Shifting the axis of a magnetic lens: what the words "to first order" leave out

A round magnetic lens has the axial field B(z) on its axis, the z axis. To move its optical axis by X along x, a deflector adds the transverse field +(X/2) dB/dz, directed along +x. To first order in X, the field about the line x = X is then that of a centred lens. This guide examines the assumption that X² can be dropped. Cover the text below each "Predict" and answer before reading on.

The setting is a long-gap projection lens at 75 kV with its axis shifted by 2 mm.

1. Where the assumption enters

Premises: the region near the axis is free of currents and magnetic material, so B = ∇Φ with ∇²Φ = 0. A prime on B means d/dz. For a round lens, with r² = x² + y² and φ′ = B,

Φ(x,y,z) = φ − (r²/4) φ″ + (r⁴/64) φ⁗ − …

The first terms of its field are Bx = −(x/2)B′ and Bz = B.

Predict: which potential must the deflector supply to move the whole lens by a small X?

A lens moved by X has the potential Φ(x − X). Its Taylor series is

Φ(x − X) = Φ − X ∂Φ/∂x + (X²/2) ∂²Φ/∂x² − …

The second term is the deflector potential. It satisfies Laplace's equation, varies as the cosine of the azimuth, and has the axial value +(X/2)B′ for its x field. A regular potential with that azimuthal dependence is fixed by its transverse field on the axis. A pure dipole deflector with the stated axial field therefore supplies the second term at every radius where the series holds.

This is where the assumption enters: the series is cut after the term linear in X. The deflector is taken to be a pure dipole throughout, so that what follows comes from the cut alone.

2. What is left on the shifted axis

Put x = X + u, so that u is measured from the new axis. The lens and deflector together have the potential

Φ(X + u) − X ∂Φ/∂u (X + u).

Predict: the term linear in X cancels. What is the sign of the X² term?

Expanding both parts about u gives +X²/2 from the lens and −X² from the deflector, each multiplying ∂²Φ/∂u². The sum is

Φ(u,y,z) − (X²/2) ∂²Φ/∂u² + terms in X³.

The first correction is δΦ = −(X²/2) ∂²Φ/∂u². With the series for Φ, up to second order in u and y,

δΦ = (X²/4)B′ − (X²/32)(3u² + y²)B‴.

Its field, to first order in u and y, is

δBz = (X²/4)B″
δBu = −(3/16)X²B‴u
δBy = −(1/16)X²B‴y.

Predict: is this a deflection, a change of focus, or astigmatism?

On the line u = y = 0 the transverse field vanishes at this order, so there is no deflection. The rest splits into two parts:

• a round lens field with axial value b = (X²/4)B″, whose transverse components are −(X²/8)B‴u and −(X²/8)B‴y;
• a quadrupole with components −(X²/16)B‴u and +(X²/16)B‴y.

The first changes the focus and the second makes the beam astigmatic. A transverse field on the new axis appears at the next order: it is −(X³/8)B‴. In the ray equation it gives a term that does not contain the ray's own position. At that order it moves all rays of a bundle alike and leaves their focus unchanged.

3. From field to rays

Let p be the electron momentum, e the elementary charge and η = e/p. Use w = u + iy, and keep terms linear in w and its slope. The force on the charge −e gives

w″ = iη[Bz w′ − (Bu + iBy)].

Here primes on w are derivatives along z. Go to the rotating frame w = W exp(iθ), with θ′ = η(B + b)/2. The round part of the field then gives a real focusing term, and the quadrupole couples W to its complex conjugate W*:

W″ + (η²/4)(B + b)²W = iη(X²/16)B‴ exp(−2iθ)W*.

Predict: which terms survive when this equation is kept to order X²?

In (B + b)² keep B² + 2Bb. In the phase on the right keep the unperturbed θ, because that side already carries X².

4. A model of the long gap

Take the bell-shaped model field B = B₀/(1 + z²/a²). The assumed half-width at half maximum is a = 20 mm and the assumed peak field is B₀ = 0.05 T. Numbers below belong to this model.

Define s = z/a, ξ = X/a, κ = ηB₀a/2 and ω = √(1 + κ²). The momentum follows from the accelerating voltage U by

p² = 2mₑeU + (eU/c)².

This gives κ = 0.523 and ω = 1.13.

Now replace position by an angle σ between 0 and π, with s = −cot σ, and write W = g/sin σ. Far upstream σ → 0, and W tends to g′(0). In terms of σ, the field shape is B/B₀ = sin²σ and the unperturbed rotation is θ = κσ, measured from far upstream.

Predict: what does the equation for the unshifted lens become?

It becomes a harmonic oscillator, g″ + ω²g = 0, with primes now meaning d/dσ. The shifted lens adds a right-hand side:

g″ + ω²g = P g + iQ exp(−2iκσ) g*

P = (κ²ξ²/2)(cos 4σ − cos 2σ)
Q = (3κξ²/4) sin 4σ.

P comes from the round field b, and Q from the quadrupole. Their shapes follow from inserting the second and third derivatives of 1/(1 + s²).

5. The shift of focus

Send in a bundle parallel to the new axis. A ray with the complex initial position w₀ has the unperturbed solution g = (w₀/ω) sin ωσ. All such rays meet the axis at σ = L, where L = π/ω. The focus lies at z = −a cot L, which is 53.6 mm beyond the lens centre, and the focal length is f = a/sin L = 57.2 mm.

Predict: how can the displacement at σ = L be found without solving the full equation?

Let δg be the change of g, with δg = δg′ = 0 far upstream. Multiply the perturbed equation by sin ωσ and integrate from 0 to L. Two integrations by parts leave the boundary term ω δg(L). To first order in ξ², the right-hand side uses the unperturbed g. Hence

δg(L) = (C w₀ + E w₀*)/ω²

C = ∫ P sin²ωσ dσ
E = i ∫ Q exp(−2iκσ) sin²ωσ dσ,

with both integrals taken from 0 to L. The first is elementary; for ω ≠ 2,

C = (ξ²ω²/16)[κ² sin 4L/(ω² − 4) − 2 sin 2L].

Close to the focus the unperturbed ray is g = −w₀(σ − L). Thus the sum g + δg vanishes at

σ − L = (C + E w₀*/w₀)/ω².

Two perpendicular directions of w₀ make E w₀*/w₀ real, with values +|E| and −|E|. The single focus therefore splits into two line foci. Since dz = a dσ/sin²σ, they are displaced along z by

Δz± = a(C ± |E|)/(ω² sin²L).

This is the first correction to the axis-shift result, expressed as a focal error. It is proportional to X².

6. A check you can do by hand

Predict: for a weak lens, κ → 0, what is the ratio of the two focal displacements?

In this limit L = π − πκ²/2 to leading order. The closed form gives C → πκ²ξ²/8. For E, expand the exponential as 1 − 2iκσ. The integral containing the 1 is of order κ⁴. The next one uses

∫ σ sin 4σ sin²σ dσ = π/24, from 0 to π.

This gives |E| → πκ²ξ²/16, half of C. The displacements are then in the ratio (1 + 1/2) : (1 − 1/2), or 3 : 1. A wrong factor in the quadrupole would spoil this ratio.

7. How large is it here?

With X = 2 mm, the ratio ξ is 0.100. The deflector's compensating field on the original axis has a peak magnitude of 1.62 mT. At the centre of the lens, the uncancelled axial field is −B₀ξ²/2 = −0.250 mT.

Predict: does the mean focus move towards the lens or away from it?

Here C is positive: the round part of the correction weakens the lens. The results are:

Mean displacement of focus: 144 µm
Nearer line focus: 44.1 µm
Farther line focus: 244 µm
Distance between line foci: 200 µm

All displacements are measured from the unperturbed focus, positive downstream. Both line foci lie beyond it.

To turn these lengths into blur, take an assumed convergence half-angle α = 0.005 rad. In the original focal plane the bundle fills an ellipse whose larger semi-axis is αΔz₊ = 1220 nm. Refocusing to the mean position turns the ellipse into a disc of radius

α a|E|/(ω² sin²L) = 500 nm.

Refocusing has removed C, but E remains.

Predict: if the allowed disc radius is one quarter as large, how far may the axis be shifted?

Half as far, because the radius grows as X². For an assumed allowed radius of 10 nm, and with refocusing, the permitted shift is 0.283 mm. The stated shift of 2 mm exceeds it. In this model, the linear compensation alone does not meet that blur limit.

The refocused curve crosses the allowed radius at X = 0.283 mm, and the curve for the original focal plane crosses it at a smaller shift. Both show the blur radius against the axis shift on logarithmic scales, for U = 75 kV, a = 20 mm, B₀ = 0.05 T and α = 0.005 rad. They run parallel, since both radii grow as X²: refocusing lowers the blur by the same factor at every shift.

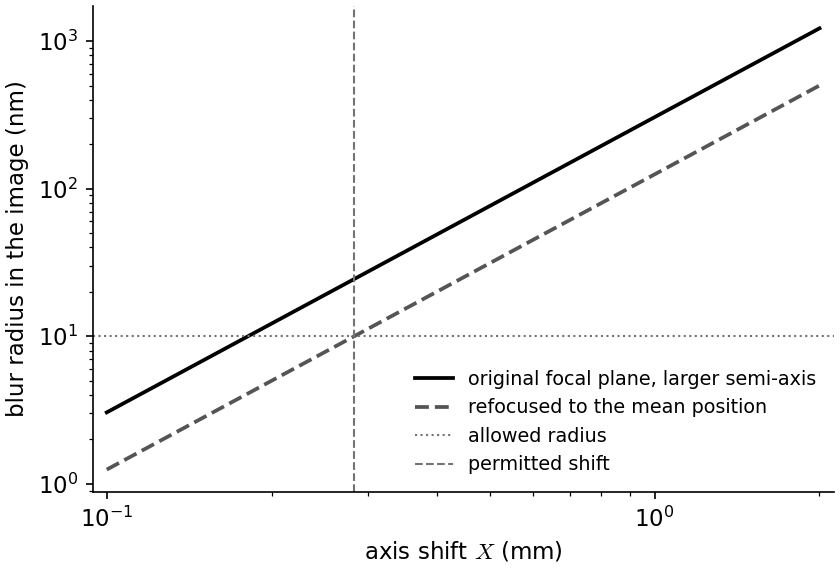

8. Restoring the missing term

Predict: what must be added to remove the correction at order X²?

Return to the Taylor series. Its missing term is +(X²/2) ∂²Φ/∂x². It satisfies Laplace's equation, so it is an admissible field in the source-free region. About the shifted axis, it consists of

• a round field with axial value −(X²/4)B″, and
• a quadrupole with components +(X²/16)B‴u and −(X²/16)B‴y.

The first cancels the mean displacement of focus, the second the splitting. Both must follow X², while the deflector follows X. Reversing the direction of the shift reverses the deflector field and leaves these two fields unchanged. With all three fields present, the potential about x = X is that of a centred lens through order X².